## Why does suppressor leakage fall so slowly with concentration when each molecule holds on with several arms?

I am modelling a plating bath with a tetrabranched poloxamine as suppressor. Each molecule has four arms, and I let every arm block one surface site. For the coverage $\theta$ I use the flexible-chain isotherm

$$\frac{\theta}{n(1-\theta)^n}=Kc ,$$

with $n=4$, and I let metal deposit through the vacant sites. I expected strong multisite binding to close the last leaks quickly, with leakage going as $1/c$. My plot gives a much flatter line. Where does the isotherm come from, what is the slope at high coverage, and does the result survive if an arm can let go?

---

## Answer

At high coverage the vacant fraction is

$$1-\theta\simeq (nKc)^{-1/n},$$

so leakage proportional to vacancies falls as $c^{-1/n}$, which is $c^{-1/4}$ for four bound arms. Strong binding makes $K$ large and lowers the whole curve. The slope comes from a different source: a new molecule needs $n$ vacant sites together. If arms can detach, the law holds in the window where vacancies are scarce but still numerous enough that each arm of an adsorbed molecule is bound with high probability.

### Premises and notation

1. The surface has $M$ equivalent sites, with $M$ large. An adsorbed molecule blocks $n\ge 2$ of them, one per arm. With $N$ adsorbed molecules, $\theta=nN/M$, and I write $v=1-\theta$ for the vacant fraction.
2. Occupied sites are randomly mixed: a given set of $n$ sites is wholly vacant with probability $v^n$. Adsorbed molecules have no further interaction.
3. The adsorbed layer is in equilibrium with a dilute ideal solution of concentration $c$.
4. The electrode potential is fixed. A blocked site passes no current, and every vacant site passes the same current. The current density is therefore $i=i_{\rm open}\,v$, where $i_{\rm open}$ is its value on the bare surface.
5. At first, all $n$ arms of an adsorbed molecule are bound. This premise is relaxed further down.

### Step 1: count the arrangements

Call a set of $n$ sites that one molecule can cover a *footprint*. On the empty surface there are $gM$ footprints, where $g$ depends on the architecture and reach of the arms.

Let $\Omega(N)$ be the number of arrangements of $N$ identical molecules. By premise 2, one more molecule finds $gMv^n$ vacant footprints. Any of the $N+1$ molecules could have been the last to arrive, so each arrangement is reached $N+1$ times. Hence

$$\frac{\Omega(N+1)}{\Omega(N)}=\frac{gMv^n}{N+1}.$$

For large $M$ at fixed coverage, $N+1$ may be replaced by $N=M\theta/n$:

$$\frac{\Omega(N+1)}{\Omega(N)}\to\frac{g\,n\,v^n}{\theta}.$$

A star and a linear chain with the same $n$ differ here through $g$, while the power $v^n$ is the same.

### Step 2: equate the chemical potentials

Let $q$ be the partition function of one molecule held in a given footprint, including its binding energy. The free energy of the layer is $-k_BT\ln[q^N\Omega(N)]$. Adding one molecule changes it by

$$\mu_{\rm ads}=-k_BT\ln q-k_BT\ln\frac{g\,n\,v^n}{\theta}
=k_BT\ln\frac{\theta}{g\,q\,n\,v^n}.$$

In the dilute solution

$$\mu_{\rm sol}=\mu^\circ+k_BT\ln\frac{c}{c^\circ}.$$

Setting the two equal and taking exponentials gives

$$\boxed{\frac{\theta}{n(1-\theta)^n}=Kc},\qquad
K=\frac{g\,q}{c^\circ}\,e^{\mu^\circ/k_BT}.$$

This is your isotherm. The factor $n$ in the denominator appears because the number of molecules per site is $\theta/n$.

The left side rises continuously from 0 to infinity as $\theta$ goes from 0 to 1, so each $c>0$ gives one coverage.

### Step 3: find the vacancies at high coverage

Write the isotherm in terms of $v$:

$$v^n=\frac{1-v}{nKc}.$$

Define $x=(nKc)^{-1/n}$ and take the $n$th root:

$$v=x(1-v)^{1/n}.$$

Two bounds follow for $0<x<1$.

- Since $(1-v)^{1/n}<1$, we have $v<x$. Then $1-v>1-x$, and so $v>x(1-x)^{1/n}$.
- For $n\ge2$, Bernoulli's inequality gives $(1-v)^{1/n}<1-v/n$. Hence $v<x(1-v/n)$, which rearranges to $v<x/(1+x/n)$.

Together,

$$x(1-x)^{1/n}<v<\frac{x}{1+x/n}.$$

Divide by $x$ and let $Kc\to\infty$, so that $x\to0$. Both bounds tend to 1, which proves

$$\boxed{1-\theta\simeq(nKc)^{-1/n}}.$$

The first correction follows by putting $v=x+O(x^2)$ into the root equation:

$$v=x\left[1-\frac{v}{n}+O(v^2)\right]=x-\frac{x^2}{n}+O(x^3).$$

The simple power law thus overestimates the leakage, with a relative error that vanishes as $x/n$.

### Step 4: turn vacancies into leakage

Premise 4 gives

$$i=i_{\rm open}v\simeq i_{\rm open}(nKc)^{-1/n}.$$

For the slope at any coverage, take the logarithm of the isotherm:

$$\ln(1-v)-n\ln v=\ln(nKc).$$

Differentiating with respect to $\ln v$ gives

$$\frac{d\ln c}{d\ln v}=-\frac{v}{1-v}-n.$$

Inverting, and using $\theta=1-v$,

$$\frac{d\ln i}{d\ln c}=-\frac{\theta}{1+(n-1)\theta}.$$

At $\theta\to1$ this is $-1/n$. Below full coverage its magnitude is smaller than $1/n$, because $n\theta<1+(n-1)\theta$ whenever $\theta<1$. Within this isotherm your log-log line can therefore approach a slope of $-1/4$ but cannot become steeper.

The same relation tells you what a lower leakage costs. Dividing the isotherm at two concentrations gives

$$\frac{c_2}{c_1}=\frac{\theta_2}{\theta_1}\left(\frac{v_1}{v_2}\right)^n.$$

Halving the leakage with $n=4$ takes more than 16 times the concentration, since $\theta_2>\theta_1$.

**Why your $1/c$ guess fails.** It is the high-coverage result for $n=1$, where the isotherm gives $v=1/(1+Kc)$. With $n$ arms, the number of places for a new molecule goes as $v^n$. At nearly constant $\theta$, equilibrium requires $c\,v^n$ to be nearly constant. Raising $c$ tenfold therefore lowers $v^n$ about tenfold, and $v$ itself by the $n$th root of that factor.

### Step 5: let the arms detach

Now replace premise 5. An adsorbed molecule may have $m=1,\dots,n$ arms bound, and a free arm blocks no site. Let $N_m$ be the number of molecules in state $m$, so that

$$\theta=\frac1M\sum_{m=1}^n mN_m .$$

Let $g_mM$ be the number of footprints of $m$ sites on the empty surface. A molecule arriving in state $m$ at coverage $t$ finds $g_mM(1-t)^m$ of them vacant. It raises the coverage by $dt=m/M$, so its crowding term is $m\ln(1-t)=M\ln(1-t)\,dt$. For large $M$, adding these terms gives

$$\ln\Omega=\sum_m\left[N_m\ln(g_mM)-\ln N_m!\right]+M\int_0^\theta\ln(1-t)\,dt ,$$

whatever the order of arrival. With Stirling's formula,

$$\frac{\partial\ln\Omega}{\partial N_m}=\ln\frac{g_mMv^m}{N_m}.$$

Equating chemical potentials as in Step 2, for each state separately, gives

$$\frac{N_m}{M}=K_m\,c\,v^m .$$

Next I assume that the arms act independently. A bound arm has statistical weight $s$ relative to a free one, per vacant site. There are $\binom nm$ ways to choose the bound arms, so

$$K_m=K_0\binom nm s^m .$$

The coverage is then

$$\theta=K_0c\sum_{m=1}^n m\binom nm (sv)^m .$$

Use $m\binom nm=n\binom{n-1}{m-1}$ and the binomial theorem:

$$\boxed{1-v=nK_0c\,sv\,(1+sv)^{n-1}}.$$

Setting $K=K_0s^n$, this can be written as

$$1-v=nKc\,v^n\left(1+\frac1{sv}\right)^{n-1}.$$

The last factor measures the effect of detachment, and there are two limits.

- **Arms held down, $sv\gg1$.** The factor tends to 1 and the original isotherm returns. If also $v\ll1$, then $v\simeq(nKc)^{-1/n}$. The window for the $c^{-1/n}$ law is therefore $1/s\ll v\ll1$, which requires $s\gg1$. This is what "strongly bound arms" has to mean here.
- **Arms crowded off, $sv\ll1$ and $v\ll1$.** The boxed equation becomes $1\simeq nK_0c\,sv$, so $v\simeq1/(nsK_0c)$. Molecules held by one arm dominate, and the $1/c$ law you expected appears.

The slope between these limits follows from the logarithm of the boxed equation:

$$\frac{d\ln v}{d\ln c}=-\left[\frac1{1-v}+(n-1)\frac{sv}{1+sv}\right]^{-1}.$$

It tends to $-1/n$ in the first limit and to $-1$ in the second.

The plot below shows the vacant fraction against $K_0c$ for $n=4$ and an assumed $s$ = 300, with all arms bound, with detachable arms, and with only the one-arm state ($m=1$) kept. The detachable curve first follows the all-bound one, bends away as $v$ comes down towards $1/s$, and finally joins the steeper one-arm curve.

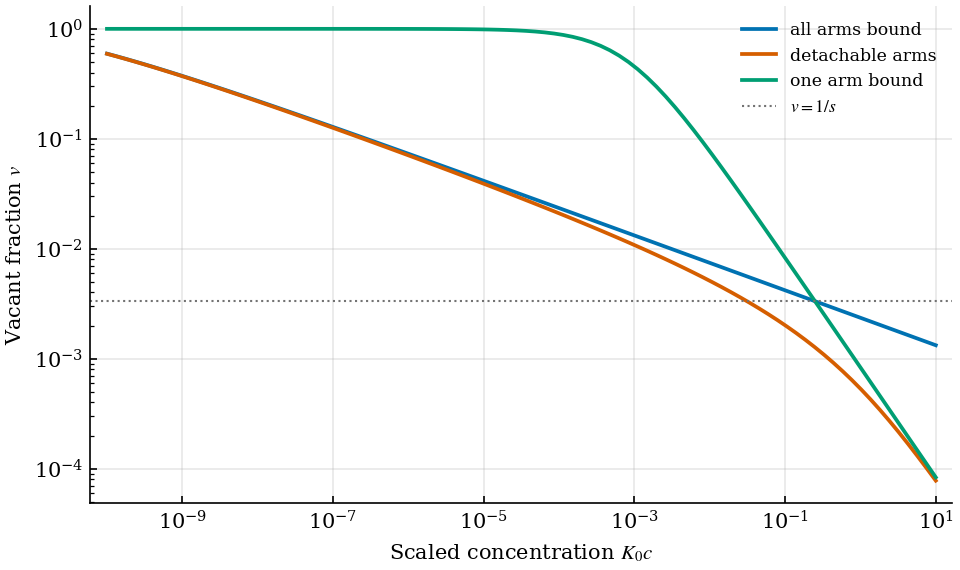

### If you hold the current instead of the potential

Suppose the vacant sites follow Tafel kinetics, $i_{\rm open}=i_0e^{|\eta|/b}$, with overpotential $\eta$ and $b=RT/(\alpha F)$. Here $\alpha$ is the transfer coefficient, and I take $K$ to be independent of potential. Then $i=i_0e^{|\eta|/b}v$, and at fixed $i$

$$|\eta_2|-|\eta_1|=b\ln\frac{v_1}{v_2}\simeq\frac bn\ln\frac{c_2}{c_1}.$$

The same exponent now appears as a polarisation that grows with $\ln c$, with its slope divided by $n$.

### Numerical illustration: four arms

Take a model tetrabranched poloxamine with $n=4$ at fixed potential. The parameters are assumed, so the results belong to the model:

- $K_0$ = 10⁻⁴ m³/mol
- $s$ = 300
- $i_{\rm open}$ = 20 mA/cm²

They give $K=K_0s^4$ = 8.10 × 10⁵ m³/mol. The table compares the power law, the isotherm with all arms bound, and the equation with detachable arms. The current in the last column uses the all-bound $v$.

| $c$ (mol/m³) | $(4Kc)^{-1/4}$ | $v$, all bound | $v$, detachable | $i$ (mA/cm²) |
|---:|---:|---:|---:|---:|
| 0.01 | 0.0745 | 0.0731 | 0.0707 | 1.46 |
| 0.1 | 0.0419 | 0.0415 | 0.0390 | 0.829 |
| 1 | 0.0236 | 0.0234 | 0.0210 | 0.469 |

From the first row to the last, the concentration rises by a factor of 100. The power law predicts that leakage falls by a factor of 3.16, and the all-bound isotherm gives 3.12. Starting from the first row, halving the all-bound leakage takes 16.6 times the concentration.

Detachable arms leave fewer vacancies in every row, because a molecule can enter without finding four vacant sites. At the highest concentration $sv$ = 6.30, and the local slope is −0.277, already steeper than $-1/4$. With detachment included, the leakage there is 0.420 mA/cm², and over the whole range it falls by a factor of 3.37.